Piezoelectric polarisation of a biaxially strained c-plane layer: margin comments

The line under comment:

P_pz = 2ε (e₃₁ − e₃₃ C₁₃/C₃₃)

Premises. A wurtzite film lies coherently on a thick, relaxed c-plane wurtzite substrate with the same crystal orientation. The substrate keeps its lattice. The film is laterally uniform, carries no body force, and has no traction on its top surface. Strains are small, and all laws are linear in them.

Conventions. Axis 3 is the growth direction, which is parallel to c and points from a metal atom to the nitrogen atom bonded to it along c. Tensile strain is positive. P₃ is the polarisation along axis 3, as dipole moment per current volume. P_pz is the change of P₃ caused by strain at zero electric field, counted from the free film. The stiffnesses C are taken at fixed field. Shear strains are tensor components.

1. On "in-plane strain ε"

Let a_f be the in-plane lattice parameter of the free film and a_s that of the substrate. Coherence stretches every in-plane lattice vector of the film by the same factor a_s/a_f, without turning it. Therefore

ε₁₁ = ε₂₂ = ε = (a_s − a_f)/a_f,   ε₁₂ = 0.

The reference length is that of the film, because the film is the body being strained. The component ε₃₃ is not set by the substrate and has to be found.

2. On "by symmetry"

The in-plane strains contribute to P₃ a sum M₁₁ε₁₁ + M₂₂ε₂₂ + 2M₁₂ε₁₂, with a symmetric 2×2 matrix M. The wurtzite crystal class contains the rotation by π/3 about c, which leaves axis 3 alone. So M must be unchanged by this rotation. A rotation by φ turns its components into

M′₁₁ = M₁₁ cos²φ + M₂₂ sin²φ + 2M₁₂ sin φ cos φ,
M′₂₂ = M₁₁ sin²φ + M₂₂ cos²φ − 2M₁₂ sin φ cos φ,
M′₁₂ = (M₂₂ − M₁₁) sin φ cos φ + M₁₂ cos 2φ.

Since M is unchanged, it equals its mean over φ = 0, π/3 and 2π/3. Over these three angles cos²φ and sin²φ each have the mean 1/2, while sin φ cos φ and cos 2φ have the mean 0. Hence M₁₁ = M₂₂ and M₁₂ = 0. The common diagonal value is called e₃₁.

The shears (ε₁₃, ε₂₃) transform as an in-plane vector. They could enter P₃ through a scalar product with a fixed in-plane vector, but that vector would have to survive the rotation by π/3, so it is zero.

The same two arguments apply to the stress σ₃₃, with C₁₃ in place of e₃₁. At zero field,

(A)  change of P₃ = e₃₁(ε₁₁ + ε₂₂) + e₃₃ε₃₃,
(B)  σ₃₃ = C₁₃(ε₁₁ + ε₂₂) + C₃₃ε₃₃.

The factor 2 in the final formula comes from ε₁₁ + ε₂₂ = 2ε.

3. On "the surface is stress-free, so σ₃₃ = 0"

The boundary condition speaks of the surface, while (B) is needed at every depth. Force balance along axis 3 reads

∂σ₁₃/∂x₁ + ∂σ₂₃/∂x₂ + ∂σ₃₃/∂x₃ = 0.

Lateral uniformity removes the first two terms, so σ₃₃ does not depend on depth. It is zero at the surface, hence zero throughout the film.

Force balance along axes 1 and 2 gives σ₁₃ = σ₂₃ = 0 throughout in the same way. The strains ε₁₁ = ε₂₂ and ε₃₃ are unchanged by the rotation about c and cannot produce the in-plane vector (σ₁₃, σ₂₃). What remains is σ₁₃ = 2C₄₄ε₁₃ and σ₂₃ = 2C₄₄ε₂₃. A stable crystal has C₄₄ > 0, so both shears vanish.

The whole strain is then unchanged by the rotation by π/3. So is the polarisation it induces, which therefore has no in-plane component.

4. On "the layer relaxes along c"

With σ₃₃ = 0, (B) becomes 0 = 2C₁₃ε + C₃₃ε₃₃. Stability requires C₃₃ > 0, so division is allowed:

(C)  ε₃₃ = −2 (C₁₃/C₃₃) ε.

The elastic energy per volume leads to the same place. For the present strain it is

w = (C₁₁ + C₁₂)ε² + 2C₁₃ε ε₃₃ + ½C₃₃ε₃₃².

At fixed ε its derivative with respect to ε₃₃ is σ₃₃, and its second derivative is C₃₃ > 0. The stress-free condition is thus the minimum of w.

5. On "inserting gives"

Put ε₁₁ + ε₂₂ = 2ε and (C) into (A):

P_pz = 2e₃₁ε + e₃₃ · [−2(C₁₃/C₃₃)ε]
     = 2ε (e₃₁ − e₃₃ C₁₃/C₃₃).

The first term is the response at fixed layer thickness. The second is the response to the thickness change.

6. On "stress-free"

The words concern the components σ₁₃, σ₂₃ and σ₃₃. The in-plane stress is

σ₁₁ = σ₂₂ = (C₁₁ + C₁₂)ε + C₁₃ε₃₃ = (C₁₁ + C₁₂ − 2C₁₃²/C₃₃) ε.

Inserting (C) into w gives w = σ₁₁ε. A stable crystal has w > 0 for ε ≠ 0, so the in-plane stress is not zero. If it were, the film would be free and P_pz would vanish.

7. On "zero field"

Suppose a field E₃ acts along c. The converse piezoelectric effect adds a term to (B), with the same e₃₃ by the Maxwell relation between stress and displacement:

σ₃₃ = 2C₁₃ε + C₃₃ε₃₃ − e₃₃E₃.

Setting this to zero gives ε₃₃ = −2(C₁₃/C₃₃)ε + (e₃₃/C₃₃)E₃. Let P_s be the spontaneous polarisation of the free film and κ its permittivity along c at fixed strain. To first order in ε and E₃,

D₃ = P_s + 2e₃₁ε + e₃₃ε₃₃ + κE₃
   = P_s + P_pz + (κ + e₃₃²/C₃₃)E₃.

The formula for P_pz keeps its form. The field-driven strain appears as an addition e₃₃²/C₃₃ to the permittivity and must not be counted again in P_pz.

8. On "the constant e₃₁"

Here e₃₁ is a derivative of P₃ itself. Another constant, written ê₃₁, is defined by charge flow. Connect the two c-faces through a short circuit and strain the film. The charge that flows per original area is

(P_s + P_pz)(1 + ε)² − P_s = P_pz + 2P_sε   to first order,

because the face area grows by (1 + ε)². Writing this charge as 2ê₃₁ε + e₃₃ε₃₃ and comparing with (A) gives ê₃₁ = e₃₁ + P_s. In terms of the charge-flow constant,

P_pz = 2ε (ê₃₁ − P_s − e₃₃ C₁₃/C₃₃).

P_s and e₃₁ must refer to the same branch of the polarisation. The constant e₃₃ needs no such correction, since ε₃₃ leaves the face area unchanged.

9. On "the interface charge"

The bound charge density is −dP₃/dx₃. The relaxed substrate has no piezoelectric part. Integrating upwards across the interface, from 0 to P_pz, gives the piezoelectric sheet charge

σ_pz = −P_pz.

A negative P_pz points towards the substrate and puts positive bound charge on the lower interface. The difference of the spontaneous polarisations adds a separate term.

10. In numbers: a model Al0.25Ga0.75N barrier on relaxed GaN

The model takes an assumed substrate parameter a_s = 3.19 Å and lets the free in-plane parameter fall linearly with the aluminium fraction x, as a_f = a_s − bx, with an assumed b = 0.08 Å. At x = 0.25 this gives a_f = 3.170 Å and

ε = (a_s − a_f)/a_f = 0.631 %,

a tensile strain.

The barrier is assumed to have the C₃₃ of GaN, 398 GPa (compiled value, Oses 2018). The other constants are assumed: C₁₃ = 100 GPa, e₃₁ = −0.4 C/m² and e₃₃ = 0.8 C/m², with e₃₁ understood as the derivative of P₃. Then

ε₃₃ = −2(C₁₃/C₃₃)ε = −0.317 %,
e₃₁ − e₃₃C₁₃/C₃₃ = −0.601 C/m²,
P_pz = −0.00758 C/m².

The in-plane stretch contributes 2e₃₁ε = −0.00505 C/m², and the contraction along c contributes e₃₃ε₃₃ = −0.00254 C/m². Both have the same sign, so the thickness change strengthens the polarisation.

The full P_pz is compared with its two parts, 2e₃₁ε from the in-plane stretch and e₃₃ε₃₃ from the contraction along c, as the aluminium fraction x varies with a_s, b and the elastic and piezoelectric constants held at the values above. Both parts become more negative as x grows, and the stretch supplies the larger share at every x > 0. The vertical line marks the barrier with x = 0.25.

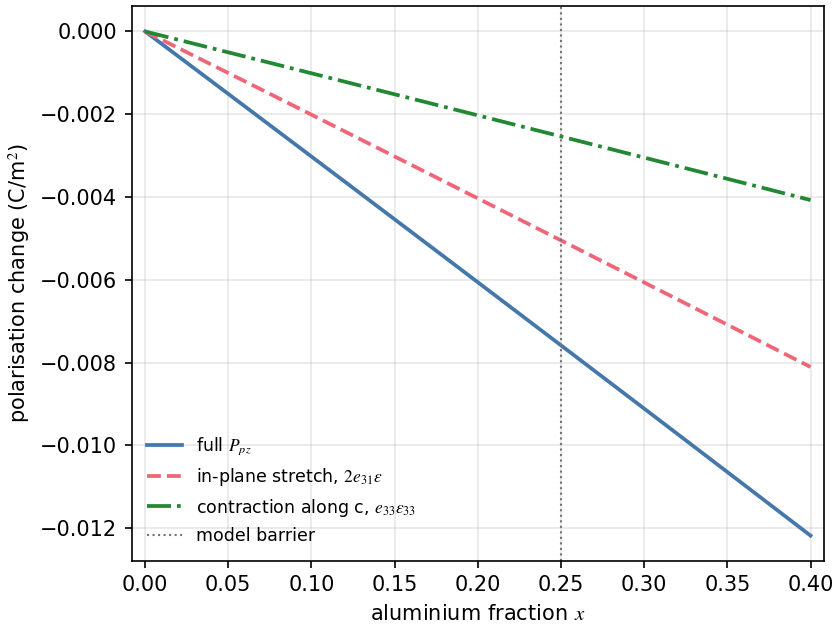

P_pz is negative and points towards the GaN. The lower interface carries the piezoelectric bound charge −P_pz, which corresponds to 4.73 × 10¹² elementary charges per cm². These values belong to the model barrier with its assumed constants.